## Locating carbon in OCS by Pierce's double substitution

### Data and model

The table lists ground-state rotational constants $B_{xy}$ of a linear O–C–S model molecule; $x=1$ marks $^{13}$C and $y=1$ marks $^{34}$S. The values are made for this exercise, rounded to 0.001 MHz and assigned independent standard uncertainties $\sigma_B$ = 0.001 MHz. Each defines an effective moment of inertia $I_{xy}=h/(8\pi^2B_{xy})$. We seek the carbon coordinate with its sign, both bond lengths, and their errors.

| Species | $xy$ | $B_{xy}$ (MHz) | $I_{xy}$ (amu Å²) |
|---|---|---|---|
| $^{16}$O$^{12}$C$^{32}$S | 00 | 6072.842 | 83.219522 |
| $^{16}$O$^{13}$C$^{32}$S | 10 | 6053.621 | 83.483754 |
| $^{16}$O$^{12}$C$^{34}$S | 01 | 5924.634 | 85.301304 |
| $^{16}$O$^{13}$C$^{34}$S | 11 | 5903.874 | 85.601252 |

The first parent, species 00, has total mass $M$ and given atomic masses $m_\mathrm{O}$ = 15.994915 amu, $m_\mathrm{C}$ = 12 amu and $m_\mathrm{S}$ = 31.972071 amu. The heavy isotopes have masses 13.003355 amu and 33.967867 amu, which adds $\Delta m$ at carbon and $\Delta m_1$ at sulfur.

The atoms are point masses whose equilibrium distances are the same in all four species. Measured from the centre of mass of the first parent, carbon lies at $z$, oxygen at $z_\mathrm{O}$ and sulfur at $z_1$, with the axis directed so that $z_1>0$. Zero-point vibration adds to each equilibrium moment $I^e_{xy}$ a correction, taken smaller in magnitude than $I_{xy}$:

$$I_{xy}=I^e_{xy}+\varepsilon_0+ax+by+cxy. \tag{1}$$

For a correction smooth in the masses, $a$ and $b$ begin at first order in $\Delta m$ and $\Delta m_1$, and $c$ at order $\Delta m\,\Delta m_1$. The constant $\varepsilon_0$ drops out of the three independent differences. From these we infer $z_1$, $z$ and $a$ with $b=c=0$, and afterwards treat $b$ and $c$ as errors.

### The second difference

Adding $\Delta m$ at $z$ raises the moment about the old origin by $\Delta m\,z^2$ and moves the centre of mass by $\Delta m\,z/(M+\Delta m)$. The parallel-axis theorem then gives Kraitchman's relations, here with the terms of (1):

$$\Delta I\equiv I_{10}-I_{00}=\mu z^2+a,\qquad \Delta_1I\equiv I_{01}-I_{00}=\mu_1z_1^2+b, \tag{2}$$

where $\mu=M\Delta m/(M+\Delta m)$, $\mu_1=M\Delta m_1/M'$ and $M'=M+\Delta m_1$.

The second parent, species 01, has its centre of mass at $d=\Delta m_1z_1/M'$. Hence $I_{11}-I_{01}=\mu'(z-d)^2+a+c$, with $\mu'=M'\Delta m/(M'+\Delta m)$. Subtracting $\Delta I$ gives Pierce's second difference,

$$\Delta\Delta I\equiv I_{11}-I_{01}-I_{10}+I_{00}=(\mu'-\mu)z^2-2\mu'dz+\mu'd^2+c. \tag{3}$$

The first-order vibrational terms have cancelled. The mixed term $c$ survives, at the same order in the mass changes as the rigid part, which begins as $-2\Delta m\,\Delta m_1zz_1/M$.

For $c=0$ the roots of (3) are

$$z=\frac{\mu'd^2-\Delta\Delta I}{\mu'd+\sqrt D},\qquad z_+=\frac{\mu'd+\sqrt D}{\mu'-\mu}, \tag{4}$$

with $D=\mu\mu'd^2+(\mu'-\mu)\Delta\Delta I$. Since $d>0$, the first root is negative when $\Delta\Delta I>\mu'd^2$: the data determine its sign.

### Inversion

The differences are $\Delta I$ = 0.264232, $\Delta_1I$ = 2.081782 and $\Delta\Delta I$ = 0.035716 amu Å². Equation (2) gives $z_1$ = 1.03817 Å, so $d$ = 0.033439 Å.

With $\mu$ = 0.986843 amu and $\mu'$ = 0.987367 amu, the root $z_+$ = 127 Å is rejected, because $m_\mathrm{C}z_+^2$ would be 2300 times $I_{00}$. The other root is

$z$ = -0.5220 Å,

so carbon and sulfur lie on opposite sides of the centre of mass. Equation (3) is nearly linear here: dropping its quadratic term gives $z\approx d/2-\Delta\Delta I/(2\mu'd)$ = -0.5242 Å, within one percent of this root.

The centre-of-mass condition $m_\mathrm{O}z_\mathrm{O}+m_\mathrm{C}z+m_\mathrm{S}z_1=0$ locates oxygen. Together with (2) it yields

$$r_\mathrm{CS}=z_1-z,\qquad r_\mathrm{CO}=\Big(1+\frac{m_\mathrm{C}}{m_\mathrm{O}}\Big)z+\frac{m_\mathrm{S}}{m_\mathrm{O}}z_1,\qquad a=\Delta I-\mu z^2. \tag{5}$$

Thus $r_\mathrm{CS}$ = 1.5602 Å, $r_\mathrm{CO}$ = 1.1616 Å and $a$ = -0.0047 amu Å². Single substitution, which sets $a=0$ and must borrow the sign, gives instead $z_K=-\sqrt{\Delta I/\mu}$ = -0.51745 Å.

### Propagation of errors

We work to first order in the errors. Each moment has the uncertainty $\sigma_{xy}=I_{xy}\sigma_B/B_{xy}$. From (2), $\delta z_1=\delta(\Delta_1I)/(2\mu_1z_1)$ and $\delta d=d\,\delta(\Delta_1I)/(2\Delta_1I)$. Differentiating (3) then gives

$$g\,\delta z=\delta(\Delta\Delta I)+k\,\delta(\Delta_1I), \tag{6}$$

$$g=2[(\mu'-\mu)z-\mu'd]=-2\sqrt D,\qquad k=\frac{\mu'd(z-d)}{\Delta_1I}.$$

Here $g$ = −0.0666 amu Å and $k$ = −0.00881. The two differences share data, so we collect the coefficient of each independent moment before adding in quadrature:

$$\sigma_z^2=\frac{\sigma_{11}^2+\sigma_{10}^2+(1-k)^2(\sigma_{00}^2+\sigma_{01}^2)}{g^2}.$$

This gives $\sigma_z$ = 4.3 × 10⁻⁴ Å. Collecting coefficients likewise in (5) gives 4.2 × 10⁻⁴ Å for $r_\mathrm{CS}$, 7.5 × 10⁻⁴ Å for $r_\mathrm{CO}$ and 4.5 × 10⁻⁴ amu Å² for $a$. The uncertainty of $z_K$, $\sqrt{\sigma_{00}^2+\sigma_{10}^2}/(2\mu|z_K|)$, is smaller than $\sigma_z$ by a factor of 22.

The omitted vibrational terms act as data errors $\delta(\Delta_1I)=b$ and $\delta(\Delta\Delta I)=c$, and for $z_K$ as $\delta(\Delta I)=a$. The biases, inferred minus true, are

$$\delta z=\frac{c+kb}{g},\qquad \delta z_K=\frac{a}{2\mu z}. \tag{7}$$

Thus $a$ is absent from $\delta z$, while $b$ re-enters through $d$. Double substitution has the smaller bias when $|c+kb|/|a|<|g|/(2\mu|z|)$, a threshold of 0.0646 here. As $z\to0$ the slope $2\mu z$ vanishes but $g\to-2\mu'd$, so the double-substitution error stays finite for an atom at the centre of mass.

### Comparison with the generating model

The readings were made from the assumed parameters $r_\mathrm{CO}$ = 1.16 Å and $r_\mathrm{CS}$ = 1.56 Å, with assumed $\varepsilon_0$ = 0.25, $a$ = −0.005, $b$ = 0.002 and $c$ = −0.00001 amu Å². The model's carbon coordinate is therefore -0.52233 Å.

The inferred $z$ deviates from it by 0.00033 Å, made up of a bias of 0.00041 Å from (7) and a rounding error of -0.00008 Å from (6). The term $b$ also shifts $z_1$ by 0.00050 Å, so that $r_\mathrm{CO}$ carries a bias of 0.0017 Å, larger than its standard uncertainty.

The single-substitution value deviates by 0.00488 Å. In this model $|c+kb|/|a|$ = 0.0055 lies below the threshold, and double substitution gives the less precise but more accurate carbon coordinate.

The error in the carbon coordinate is plotted against $z$ for single and double substitution, as the magnitude of the first-order bias (7) and as the standard uncertainty, with the masses, $z_1$, the $\sigma_{xy}$ and the assumed $a$, $b$ and $c$ held fixed. Both single-substitution errors grow as $1/|z|$ toward the centre of mass, whereas the double-substitution uncertainty stays nearly constant and its bias falls. At the model's $z$ = −0.522 Å the two double-substitution errors are about equal, while the single-substitution bias is 250 times its own uncertainty.

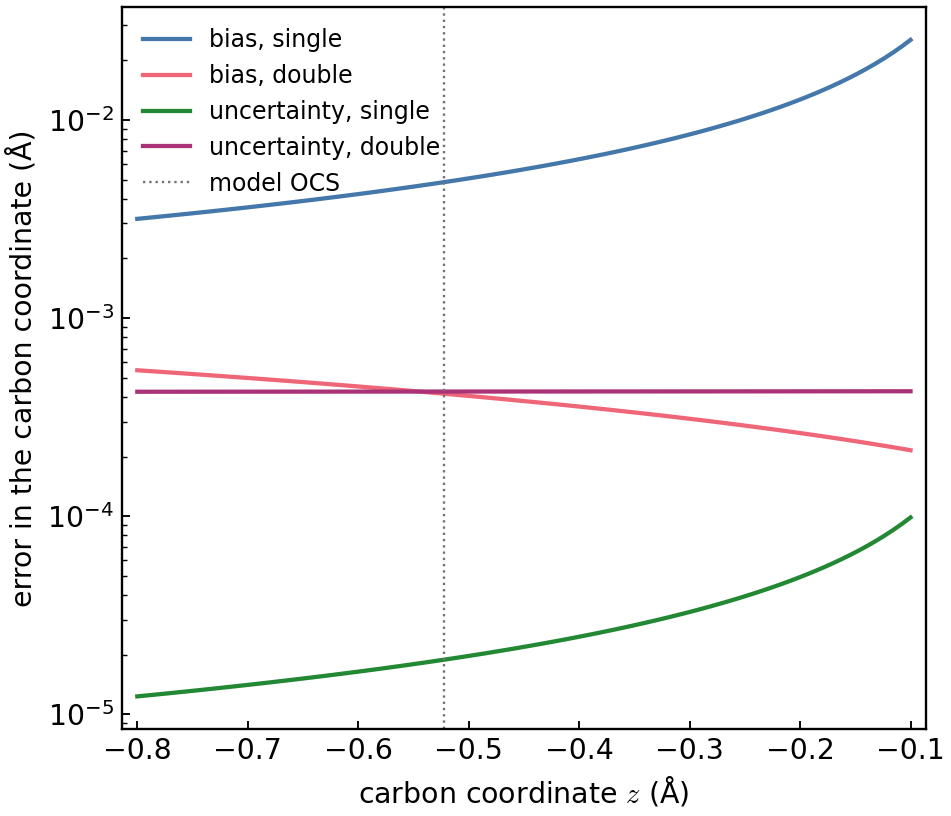

